# Field-dependent Hall coefficient of a two-carrier semiconductor

When holes and electrons carry current together, the Hall coefficient depends on both densities, both mobilities and, in general, the magnetic field. For hole density $p$, electron density $n$ and mobilities $\mu_h,\mu_e$, the result derived here is

$$R_H(B)=\frac{p\mu_h^2-n\mu_e^2+(p-n)\mu_h^2\mu_e^2B^2}{e\left[(p\mu_h+n\mu_e)^2+(p-n)^2\mu_h^2\mu_e^2B^2\right]}.$$

## Premises and conventions

1. Each carrier type has a parabolic band with one isotropic effective mass: $m_h$ for holes, $m_e$ for electrons, both positive. Holes carry charge $+e$ and electrons $-e$, with $e>0$.
2. Carriers move semiclassically. Each type relaxes towards an equilibrium distribution at rest, with a time $\tau_h$ or $\tau_e$ that depends on neither energy nor field.
3. The sample is a long bar in steady state. Far from its end contacts, the densities, the temperature and the electric field are uniform.
4. The current density $j_x$ flows along $x$, the magnetic field is $\mathbf B=B\hat{\mathbf z}$, and no net current flows along $y$, so $j_y=0$.
5. The side faces recombine and generate electron-hole pairs fast enough to keep $n$ and $p$ uniform. Step 4 shows why this is needed.

The mobilities are positive numbers, $\mu_h=e\tau_h/m_h$ and $\mu_e=e\tau_e/m_e$. The Hall coefficient is defined as

$$R_H=\frac{E_y}{j_xB}.$$

## Step 1: from the Boltzmann equation to the drift velocity

Take one carrier type with charge $q$, mass $m$, relaxation time $\tau$ and density $N$. In the uniform steady state its distribution $f(\mathbf k)$ obeys

$$\frac{q}{\hbar}(\mathbf E+\mathbf u\times\mathbf B)\cdot\nabla_{\mathbf k}f=-\frac{f-f_0}{\tau},\qquad \mathbf u=\frac{\hbar\mathbf k}{m}.$$

Multiply by $u_i$ and integrate over $\mathbf k$, including the density of states $2/(2\pi)^3$.

On the left, integrate by parts. The boundary term vanishes because $f$ decays at large $k$. The component $(\mathbf u\times\mathbf B)_j$ does not contain $u_j$, so the Lorentz term has zero divergence in $\mathbf k$. With $\partial u_i/\partial k_j=\hbar\delta_{ij}/m$, the left side becomes

$$-\frac{qN}{m}(\mathbf E+\mathbf v\times\mathbf B)_i,$$

where $\mathbf v$ is the mean velocity.

On the right, $f_0$ is even in $\mathbf k$ and carries no mean velocity. Since $\tau$ is constant, it leaves the integral, and the right side is $-Nv_i/\tau$. Equating the two sides gives

$$\mathbf v=\frac{q\tau}{m}(\mathbf E+\mathbf v\times\mathbf B).$$

The constant relaxation time therefore leaves no energy average to evaluate, and the same mobility governs drift and magnetic deflection.

## Step 2: the current of one carrier type

Write $q=se$, with $s=+1$ for holes and $s=-1$ for electrons. Then $q\tau/m=s\mu$. For $\mathbf B$ along $z$,

$$v_x=s\mu(E_x+Bv_y),\qquad v_y=s\mu(E_y-Bv_x).$$

Insert the second equation into the first and use $s^2=1$:

$$v_x=s\mu E_x+\mu^2BE_y-\mu^2B^2v_x.$$

Collecting $v_x$, and treating $v_y$ in the same way, gives

$$v_x=\frac{s\mu E_x+\mu^2BE_y}{1+\mu^2B^2},\qquad
v_y=\frac{s\mu E_y-\mu^2BE_x}{1+\mu^2B^2}.$$

The current density of this type is $\mathbf j=seN\mathbf v$, hence

$$j_x=eN\frac{\mu E_x+s\mu^2BE_y}{1+\mu^2B^2},\qquad
j_y=eN\frac{\mu E_y-s\mu^2BE_x}{1+\mu^2B^2}.$$

The term along the field does not depend on the sign of the charge. The Hall term does.

## Step 3: add the currents and close the Hall circuit

Define $D_h=1+\mu_h^2B^2$ and $D_e=1+\mu_e^2B^2$. Both carrier types feel the same electric field, so their currents add:

$$j_x=\alpha E_x+\beta E_y,\qquad j_y=-\beta E_x+\alpha E_y,$$

$$\alpha=e\left(\frac{p\mu_h}{D_h}+\frac{n\mu_e}{D_e}\right),\qquad
\beta=eB\left(\frac{p\mu_h^2}{D_h}-\frac{n\mu_e^2}{D_e}\right).$$

The condition $j_y=0$ gives $E_y=(\beta/\alpha)E_x$. Then $j_x=E_x(\alpha^2+\beta^2)/\alpha$, and

$$R_H=\frac{\beta}{B(\alpha^2+\beta^2)}.$$

**Numerator.** Put $\beta$ over a common denominator:

$$\beta=\frac{eB}{D_hD_e}\left[p\mu_h^2(1+\mu_e^2B^2)-n\mu_e^2(1+\mu_h^2B^2)\right].$$

The bracket equals $p\mu_h^2-n\mu_e^2+(p-n)\mu_h^2\mu_e^2B^2$.

**Denominator.** Because $\alpha$ and $\beta$ are real, $\alpha^2+\beta^2=|\alpha+i\beta|^2$. Use $D_h=(1+i\mu_hB)(1-i\mu_hB)$ and the corresponding factorisation of $D_e$:

$$\alpha+i\beta=e\left[\frac{p\mu_h}{1-i\mu_hB}+\frac{n\mu_e}{1+i\mu_eB}\right]
=e\,\frac{p\mu_h+n\mu_e+i(p-n)\mu_h\mu_eB}{(1-i\mu_hB)(1+i\mu_eB)}.$$

Taking the squared modulus gives

$$\alpha^2+\beta^2=\frac{e^2}{D_hD_e}\left[(p\mu_h+n\mu_e)^2+(p-n)^2\mu_h^2\mu_e^2B^2\right].$$

In the ratio $\beta/[B(\alpha^2+\beta^2)]$, the factors $D_hD_e$ and one factor of $e$ cancel. This leaves the formula for $R_H(B)$ stated at the start. Setting $n=0$ gives $R_H=+1/(ep)$, which confirms the sign convention.

## Step 4: the hidden transverse flow

Zero net transverse current means $e(pv_{h,y}-nv_{e,y})=0$, so holes and electrons have equal particle fluxes along $y$. Inserting $E_y=(\beta/\alpha)E_x$ into the hole velocity gives

$$pv_{h,y}=nv_{e,y}=-\frac{pn\,\mu_h\mu_e(\mu_h+\mu_e)B}{p\mu_hD_e+n\mu_eD_h}\,E_x.$$

When both carriers are present and $B$ and $E_x$ are nonzero, pairs drift towards one side face. They must recombine there and be generated at the opposite face. This is the role of premise 5.

## Step 5: what the field does

**Low field.** At $B\to0$,

$$R_H(0)=\frac{p\mu_h^2-n\mu_e^2}{e(p\mu_h+n\mu_e)^2}.$$

The densities are weighted by squared mobilities, so the more mobile carrier can set the sign even when it is the minority.

**High field.** For $p\ne n$, the terms in $B^2$ dominate as $B\to\infty$, and $R_H\to1/[e(p-n)]$. The mobilities drop out.

**Between the limits.** Differentiating with respect to $B^2$ and collecting terms gives

$$\frac{dR_H}{d(B^2)}=\frac{pn(p-n)\mu_h^2\mu_e^2(\mu_h+\mu_e)^2}{e\left[(p\mu_h+n\mu_e)^2+(p-n)^2\mu_h^2\mu_e^2B^2\right]^2}.$$

With both carriers present, $R_H$ rises with $|B|$ if $p>n$ and falls if $n>p$.

**Intrinsic balance.** For $p=n=n_i$, both terms in $B^2$ vanish:

$$R_H=\frac{\mu_h-\mu_e}{en_i(\mu_h+\mu_e)}.$$

The intrinsic Hall coefficient is independent of field within these premises.

**Sign change.** If $p>n$ but $p\mu_h^2<n\mu_e^2$, the numerator is negative at low field and positive at high field. It vanishes at

$$B_0=\sqrt{\frac{n\mu_e^2-p\mu_h^2}{(p-n)\mu_h^2\mu_e^2}}.$$

## Numerical illustration: a germanium model at 350 K

The band gap is $E_g=$ 0.66 eV, a compiled value for germanium at 300 K (Wing 2021). The model assumes that this gap also holds at 350 K. The other material parameters are assumed:

- effective densities of states $N_c=$ 1.3 × 10¹⁹ cm⁻³ and $N_v=$ 6 × 10¹⁸ cm⁻³
- mobilities $\mu_e=$ 3000 cm²/(V s) and $\mu_h=$ 1500 cm²/(V s)

For Boltzmann statistics, the intrinsic density is

$$n_i=\sqrt{N_cN_v}\,\exp\left(-\frac{E_g}{2k_BT}\right),$$

which gives $n_i=$ 1.56 × 10¹⁴ cm⁻³. For the undoped crystal, the intrinsic formula yields $R_H=$ −1.33 × 10⁴ cm³/C at every field.

Now let the same crystal contain a net density $N_A=$ 10¹⁴ cm⁻³ of fully ionised acceptors. Charge neutrality requires $p-n=N_A$, and mass action requires $pn=n_i^2$. The positive solution is

$$p=\frac{N_A}{2}+\sqrt{\frac{N_A^2}{4}+n_i^2},\qquad n=\frac{n_i^2}{p}.$$

This gives $p=$ 2.14 × 10¹⁴ cm⁻³ and $n=$ 1.14 × 10¹⁴ cm⁻³. Both $p/N_v$ and $n/N_c$ are below 1/1000, consistent with Boltzmann statistics. The full formula then gives:

| $B$ (T) | $R_H$ with acceptors (cm³/C) |
|---:|---:|
| 0 | −7730 |
| 2 | −6460 |
| 4 | −2930 |
| 8 | 8210 |
| $\infty$ | 6.24 × 10⁴ |

The sign changes at $B_0=$ 5.19 T. Below this field the Hall voltage has the electron sign, although holes are the majority.

With acceptors the Hall coefficient rises with field and changes sign at $B_0$, whereas in the undoped crystal it stays negative and constant. Both are plotted against $B$ at 350 K with the same mobilities, $\mu_e=$ 3000 cm²/(V s) and $\mu_h=$ 1500 cm²/(V s); the doped crystal has $N_A=$ 10¹⁴ cm⁻³.

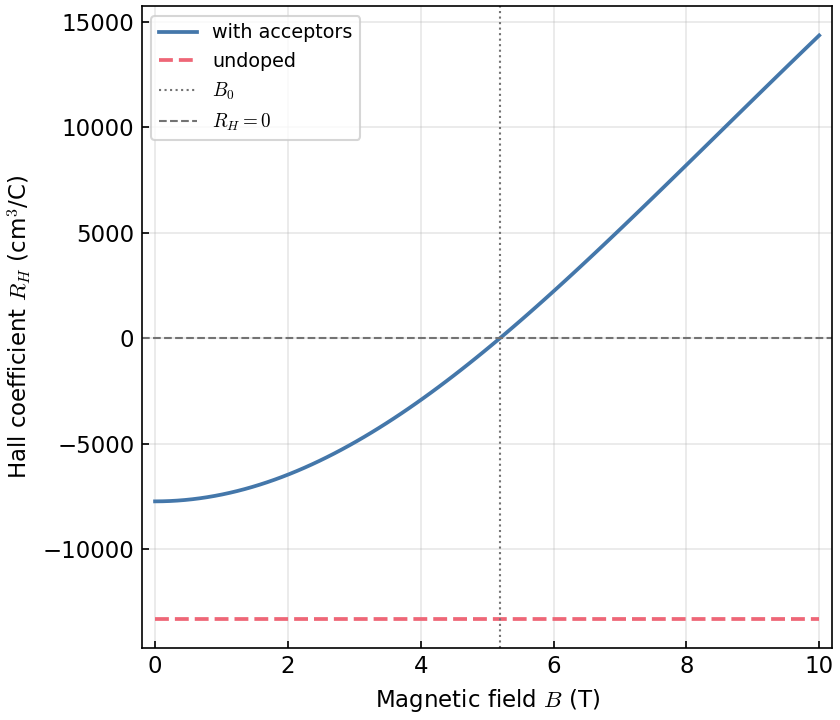

Reading the zero-field limit with the one-carrier rule $n=-1/(eR_H)$ would give an electron density of 8.07 × 10¹⁴ cm⁻³, which exceeds the model's actual electron density. The two-carrier formula attributes the negative low-field signal to the higher electron mobility, and the high-field limit to the net acceptor density.